The Born–Fock adiabatic theorem for discrete nondegenerate levels

1. What "slow" means, and what is assumed.

Fix a family of self-adjoint Hamiltonians H(s), 0 ≤ s ≤ 1, that does not depend on T, and traverse it in a time T by setting s = t/T. With a prime for d/ds, the Schrödinger equation becomes

iħψ′ = T H(s) ψ.  (1)

The slow limit is T → ∞ along this fixed path. The symbol ‖·‖ denotes the length of a vector or the operator norm of a matrix. The first four premises are these.

(P1) H(s) has a complete orthonormal set of eigenvectors, finite or countable, with simple eigenvalues Eₘ(s) that are continuously differentiable.

(P2) The eigenvectors can be chosen twice continuously differentiable in s.

(P3) The level n of interest keeps a gap: |Eₘ(s) − Eₙ(s)| ≥ Δ > 0 for all m ≠ n and all s.

(P4) ψ(s) is a differentiable, normalised solution of (1) in the domain of H(s), and ψ(0) is the eigenvector of level n.

2. Why the diagonal coupling can be removed.

Start from any eigenvectors |m°⟩ that satisfy (P2). Differentiating ⟨m°|m°⟩ = 1 shows that ⟨m°|m°′⟩ is purely imaginary. Hence

γₘ(s) = i ∫₀ˢ ⟨m°|m°′⟩ dσ

is real, and |m⟩ = exp(iγₘ)|m°⟩ is again a normalised eigenvector. The integrand is continuously differentiable, so |m⟩ still satisfies (P2). With this choice

⟨m|m′⟩ = iγₘ′ + ⟨m°|m°′⟩ = 0.

Define the coupling matrix by Kₘₖ = ⟨m|k′⟩. Differentiating ⟨m|k⟩ = δₘₖ gives ⟨m′|k⟩ = −⟨m|k′⟩, so

K† = −K,  Kₘₘ = 0.  (2)

3. What "bounded coupling" has to cover.

Put ωₘ = (Eₘ − Eₙ)/ħ and define a vector u(s), with the dimension of time, by

uₘ = Kₘₙ/ωₘ for m ≠ n,  uₙ = 0.  (3)

The last two premises are these.

(P5) K(s) is a bounded matrix, continuous in the operator norm. Its largest norm on 0 ≤ s ≤ 1 is called κ.

(P6) u(s) is continuously differentiable as a square-summable vector.

For finitely many levels both follow from (P1)–(P3): each Kₘₖ is continuously differentiable by (P2), and each denominator in (3) is continuously differentiable and stays away from zero. This is where the second derivative of the eigenvectors enters. For infinitely many levels (P5) and (P6) are separate assumptions. In either case the gap gives ‖u‖ ≤ ħκ/Δ.

For finitely many levels u can also be expressed through H′. Differentiate H|n⟩ = Eₙ|n⟩ and project on ⟨m| with m ≠ n. This gives ⟨m|H′|n⟩ + EₘKₘₙ = EₙKₘₙ, so

uₘ = −ħ⟨m|H′|n⟩/(Eₘ − Eₙ)²,  ‖u‖ ≤ ħ‖H′‖/Δ².

4. How to reach the amplitude equation without differentiating an infinite sum.

Define the amplitudes as projections, with the dynamical phase taken out:

cₘ = exp(iTfₘ)⟨m|ψ⟩,  fₘ(s) = (1/ħ) ∫₀ˢ Eₘ dσ.

The product rule and (1) give

cₘ′ = (iTEₘ/ħ)cₘ + exp(iTfₘ)⟨m′|ψ⟩ − (iT/ħ) exp(iTfₘ)⟨m|H|ψ⟩.

Since H is self-adjoint, ⟨m|H|ψ⟩ = Eₘ⟨m|ψ⟩, and the first and third terms cancel. Insert the complete set of eigenvectors into the second term and use ⟨m′|k⟩ = −Kₘₖ:

cₘ′ = −Σₖ Kₘₖ exp[iT(fₘ − fₖ)] cₖ.

Let D be the diagonal unitary matrix with entries exp(iTfₘ), and let eₙ be the column with 1 in place n and zeros elsewhere. Then

c′ = −Mc,  M = DKD†,  c(0) = eₙ.  (4)

Unitary conjugation preserves both the norm and the anti-Hermitian character, so M† = −M and ‖M‖ ≤ κ for every T.

The passage from components to vectors is justified as follows. The components of c are continuous and ‖c‖ = 1, so c is continuous in norm. D and D† carry continuous vectors into continuous vectors, by dominated convergence of the sum of squares. With (P5), Mc is therefore continuous, and integrating each component gives the Volterra equation

c(s) = eₙ − ∫₀ˢ M(σ)c(σ) dσ.  (5)

Its right side is differentiable in norm, which gives (4) as a vector equation.

5. Why the Volterra series converges even when κ is large.

Iterate (5), starting from c⁽⁰⁾ = eₙ:

c⁽ʲ⁺¹⁾(s) = −∫₀ˢ M(σ)c⁽ʲ⁾(σ) dσ.

The terms obey

‖c⁽ʲ⁾(s)‖ ≤ (κs)ʲ/j!.  (6)

This is true for j = 0. If it is true for j, then

‖c⁽ʲ⁺¹⁾(s)‖ ≤ ∫₀ˢ κ(κσ)ʲ/j! dσ = (κs)ʲ⁺¹/(j + 1)!,

which completes the induction. The bounds add up to exp(κs) ≤ exp(κ). By the Weierstrass test the series Σⱼ c⁽ʲ⁾ converges absolutely and uniformly in s and T, for any finite κ. Uniform convergence allows integration term by term, so the sum solves (5).

It remains to show that this sum is the amplitude vector of ψ. The difference d of two continuous solutions of (5) obeys ‖d(s)‖ ≤ κ ∫₀ˢ ‖d‖ dσ. Inserting this inequality into itself j times gives ‖d(s)‖ ≤ (κʲ/j!) max‖d‖, which tends to zero as j → ∞. The solution is thus unique, and c = Σⱼ c⁽ʲ⁾.

6. Where the factor 1/T comes from.

The estimate (6) contains no T, because taking norms discards the phases in M. To use those phases, write the vector that drives transitions, Meₙ, as a derivative plus a remainder. Its components are

(Meₙ)ₘ = Kₘₙ exp[iT(fₘ − fₙ)].

Define two vectors v and w by

vₘ = uₘ exp[iT(fₘ − fₙ)],  wₘ = uₘ′ exp[iT(fₘ − fₙ)].

Then ‖v‖ = ‖u‖ and ‖w‖ = ‖u′‖. Since (fₘ − fₙ)′ = ωₘ and ωₘuₘ = Kₘₙ, differentiation gives

v′ = iT Meₙ + w.  (7)

For m ≠ n this step divides by ωₘ, which the gap permits. For m = n there is no frequency to divide by, and (7) holds because the phase choice (2) made Kₙₙ vanish. The right side of (7) is continuous in norm by (P5) and (P6), so (7) holds as a vector equation. Integrating it gives

c⁽¹⁾(s) = −[v(s) − v(0) − ∫₀ˢ w dσ]/(iT).

The first term of the series is therefore of order 1/T.

7. Why the higher terms do not spoil this order.

All terms can be controlled together. Subtract from c its initial value and the rapidly oscillating part −v/(iT) of c⁽¹⁾:

z = c − eₙ + v/(iT).

By (4) and (7),

z′ = −Mc + Meₙ + w/(iT) = −M(c − eₙ) + w/(iT).

Substituting c − eₙ = z − v/(iT) turns this into

z′ = −Mz + r,  r = (Mv + w)/(iT).  (8)

The source obeys ‖r‖ ≤ (κ‖u‖ + ‖u′‖)/T, and the initial value has length ‖z(0)‖ = ‖u(0)‖/T.

Because M is anti-Hermitian, Re⟨z|Mz⟩ = 0, so the term −Mz does not change the length of z:

(‖z‖²)′ = 2 Re⟨z|r⟩ ≤ 2‖z‖‖r‖.

To avoid dividing by ‖z‖ where it vanishes, take δ > 0 and put N = √(‖z‖² + δ²). Then N′ ≤ ‖z‖‖r‖/N ≤ ‖r‖. Integrate and let δ → 0:

‖z(s)‖ ≤ ‖z(0)‖ + ∫₀ˢ ‖r‖ dσ.

The triangle inequality gives ‖c − eₙ‖ ≤ ‖z‖ + ‖u‖/T. Replacing ‖u(s)‖ by its maximum and extending the integral to 1, we obtain

‖c(s) − eₙ‖ ≤ C/T,  (9)

C = ‖u(0)‖ + max‖u‖ + ∫₀¹ (‖u′‖ + κ‖u‖) ds.  (10)

The time C is finite by (P5) and (P6), and it depends on neither s nor T.

8. The theorem, and why the probability carries the square.

The probability of being outside level n is P(s) = Σ|cₘ|², summed over m ≠ n. These cₘ are components of c − eₙ, so P ≤ ‖c − eₙ‖². Under (P1)–(P6), for every T > 0,

P(s) ≤ C²/T² for all 0 ≤ s ≤ 1.  (11)

This is the adiabatic theorem with its rate: the probability of leaving the level is O(1/T²), uniformly in s.

Inequality (9) also fixes the phase, since it is equivalent to

‖ψ(s) − exp(−iTfₙ)|n(s)⟩‖ ≤ C/T.

If the path returns to the initial eigenspace, then |n(1)⟩ = exp(iβ)|n(0)⟩. The condition Kₙₙ = 0 determines |n(s)⟩ up to a constant phase, so β depends on the path and not on T or on the initial choice of phases. It is the Berry phase.

9. The constants for a spin 5/2 in a rotating field.

Model a Mn²⁺ ion in MgO as a spin 5/2 with an assumed isotropic factor g = 2, and take the Zeeman term as the whole Hamiltonian. The results below belong to this model. A field of fixed magnitude B makes one turn about the z axis in the time T, at a cone angle 0 < θ < π/2. With spin operators in units of ħ,

H(s) = ħΩ [Sz cos θ + (Sx cos 2πs + Sy sin 2πs) sin θ],  Ω = gμB·B/ħ,

where μB is the Bohr magneton. The rotation

R(s) = exp(−2πis Sz) exp(−iθ Sy)

gives H = ħΩ R Sz R†. The six levels are Eₘ = mħΩ, with m = −5/2, …, 5/2, and the gap is Δ = ħΩ. Take for |m°⟩ the eigenvectors of Sz rotated by R. They are smooth and finite in number, so the premises hold. Differentiating R gives

R†R′ = −2πi (Sz cos θ − Sx sin θ).  (12)

The diagonal part gives γₘ = 2πms cos θ. The off-diagonal part then gives

Kₘₖ = 2πi sin θ (Sx)ₘₖ exp[−2πi(m − k)s cos θ].

K is unitarily equivalent to 2πi sin θ Sx, and the norm of Sx is 5/2. Hence κ = 5π sin θ.

Start in the lowest level, n = −5/2. Sx connects it to the single level m = −3/2, with matrix element √5/2. The vector u therefore has one nonzero component, of constant modulus

u₀ = ‖u‖ = π√5 sin θ/Ω,

and ‖u′‖ = 2πu₀ cos θ. Equation (10) becomes

C = u₀ (2 + 2π cos θ + 5π sin θ).  (13)

After one turn R has multiplied |n°⟩ by −1 = exp(−2πin). Together with γₙ(1) this gives β = −2πn(1 − cos θ) = 5π(1 − cos θ), modulo 2π.

10. Why the power 1/T² cannot be improved.

This model can be solved in closed form. Put ψ = Rχ. Equations (1) and (12) give

iχ′ = (a Sz + b Sx)χ,  a = ΩT − 2π cos θ,  b = 2π sin θ,

with constant coefficients. Represent the spin 5/2 as the symmetric states of five spins 1/2. The lowest state is the product of five down states, and the generator is a sum of five identical terms. Each spin 1/2 thus evolves with the matrix

cos(Λs/2) − i sin(Λs/2)(aσz + bσx)/Λ,  Λ = √(a² + b²),

where σx and σz are Pauli matrices. Each flips with probability (b/Λ)² sin²(Λs/2). Remaining in level n means that none of the five flips, so

P(s) = 1 − [1 − (b/Λ)² sin²(Λs/2)]⁵.

For Λ ≥ π the maximum is reached within the turn, at s = π/Λ, and equals

Pmax = 1 − (1 − b²/Λ²)⁵.  (14)

As T → ∞, Λ/T → Ω, and therefore

T² Pmax → 5b²/Ω² = 4u₀².

This limit is not zero. No bound that is uniform in s and falls faster than 1/T² can follow from (P1)–(P6).

11. Numerical illustration.

Take B = 100 mT and θ = 30°. Then Ω = 1.76 × 10¹⁰ s⁻¹, the gap is Δ = 0.0116 meV, and κ = 7.85. Although κ exceeds 1, the Volterra series converges by (6). The two times are u₀ = 0.200 ns and C = 3.05 ns, and the Berry phase is β = 2.10 rad. For three periods of rotation, each with Λ > π, equations (11) and (14) give:

T = 10 ns:  C²/T² = 0.0933,  Pmax = 0.00170,  T²Pmax/(4u₀²) = 1.064

T = 100 ns:  C²/T² = 9.33 × 10⁻⁴,  Pmax = 1.61 × 10⁻⁵,  T²Pmax/(4u₀²) = 1.006

T = 1000 ns:  C²/T² = 9.33 × 10⁻⁶,  Pmax = 1.60 × 10⁻⁷,  T²Pmax/(4u₀²) = 1.001

In each case Pmax lies below the bound, and the last column approaches 1. As T → ∞ the ratio of the bound to Pmax tends to (C/2u₀)² = 58.5. By (11), any period of at least 305 ns keeps the probability of leaving the lowest level of the model at or below 0.0001 throughout the turn.

The period T is varied in the plot at fixed B = 100 mT and θ = 30°, to compare the exact maximum (14) with the bound (11) and the asymptote 4u₀²/T². For the fastest rotations Pmax is close to 1, and the bound says nothing until T exceeds C = 3.05 ns. For slow rotation Pmax joins the asymptote and runs parallel to the bound, which has the right power of T but lies higher by a factor that tends to 58.5.

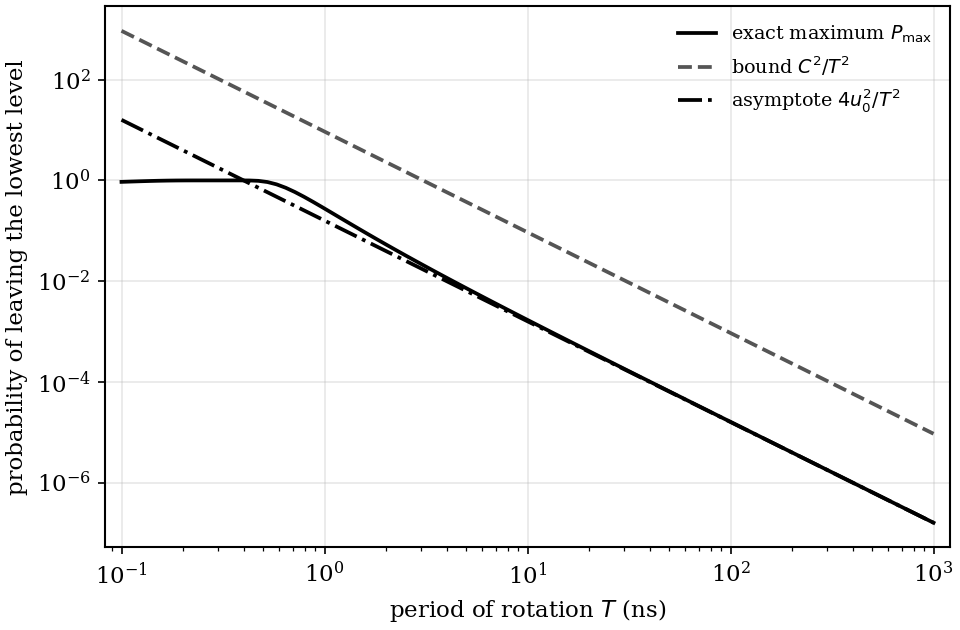

